# Counting back from curvature to stress

A uniformly stressed film bends a (110) silicon-like wafer, calculated in the linear thin-film limit. Scans along $x$ and $y$ give the curvatures $\kappa_{11}$ and $\kappa_{22}$. We want the film's normal stresses $\sigma_{11}$, $\sigma_{22}$ and shear stress $\sigma_{12}$. Panel (a) inverts with the wafer's own compliance, panel (b) with the biaxial modulus $M_{001}$ of a (001) wafer.

1. Which normal stresses does each setting return?
2. Keep the true $\sigma_{11}$ and lower $\sigma_{22}$ until the $y$ scan reads zero. What $\sigma_{22}$ remains, and what does setting (b) report?
3. Another film gives the same $x$ and $y$ scans, but $11\times10^{-3}$ m$^{-1}$ at 45°. Find $\sigma_{12}$.

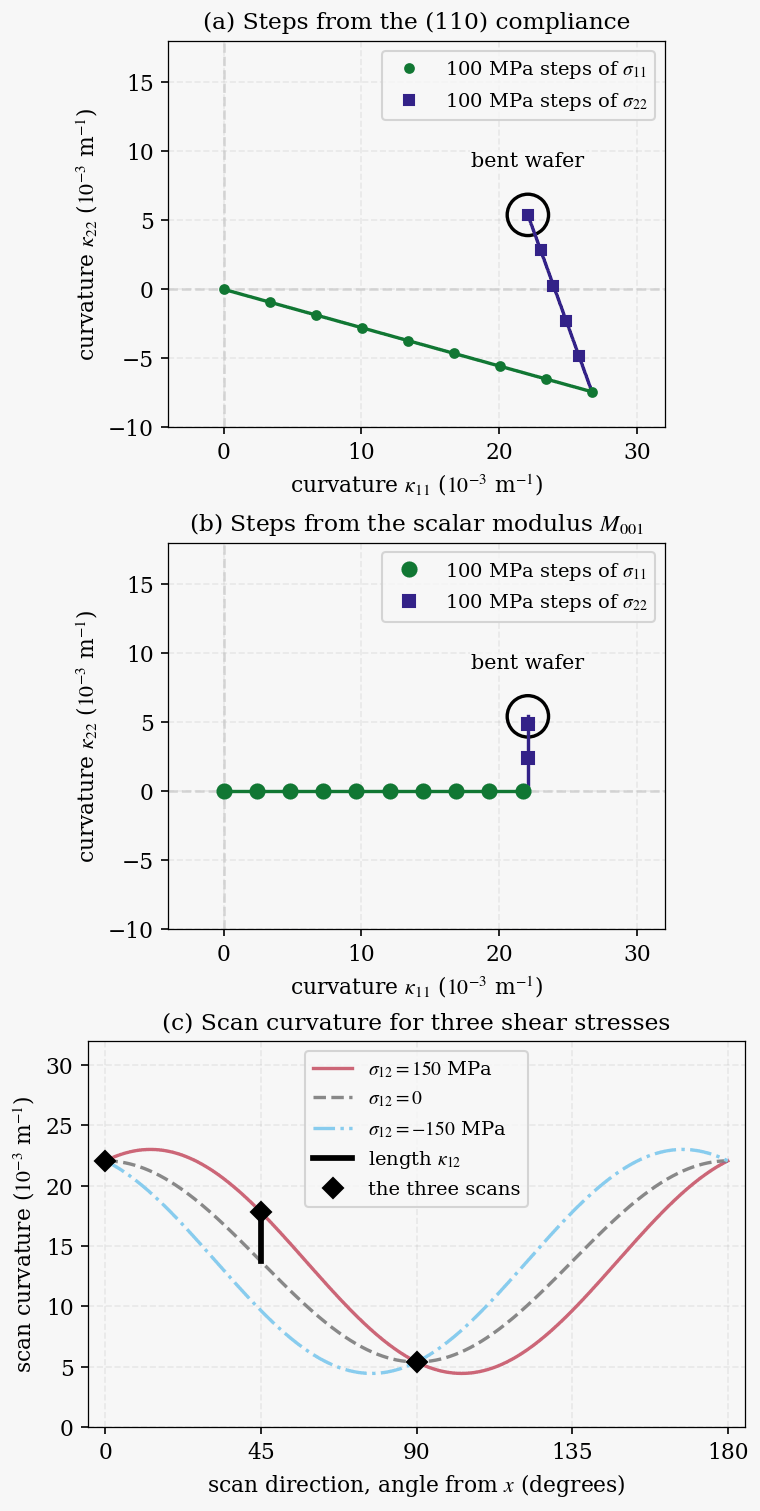

## Solution

**1.** Counting steps along each path gives 800 and 500 MPa in (a). In (b), including the unfinished steps, it gives about 920 and 220 MPa.

**2.** In (a), the blue path crosses $\kappa_{22}=0$ just before its third square: about 290 MPa remains. Setting (b) reports zero. The remaining tension only cancels the opposite bending that $\sigma_{11}$ causes along $y$.

**3.** The new reading lies two thirds of a black bar below the dashed curve. A full bar represents 150 MPa, so $\sigma_{12}\approx-100$ MPa. Only the diagonal scan supplies this: at 0° and 90° all three curves meet.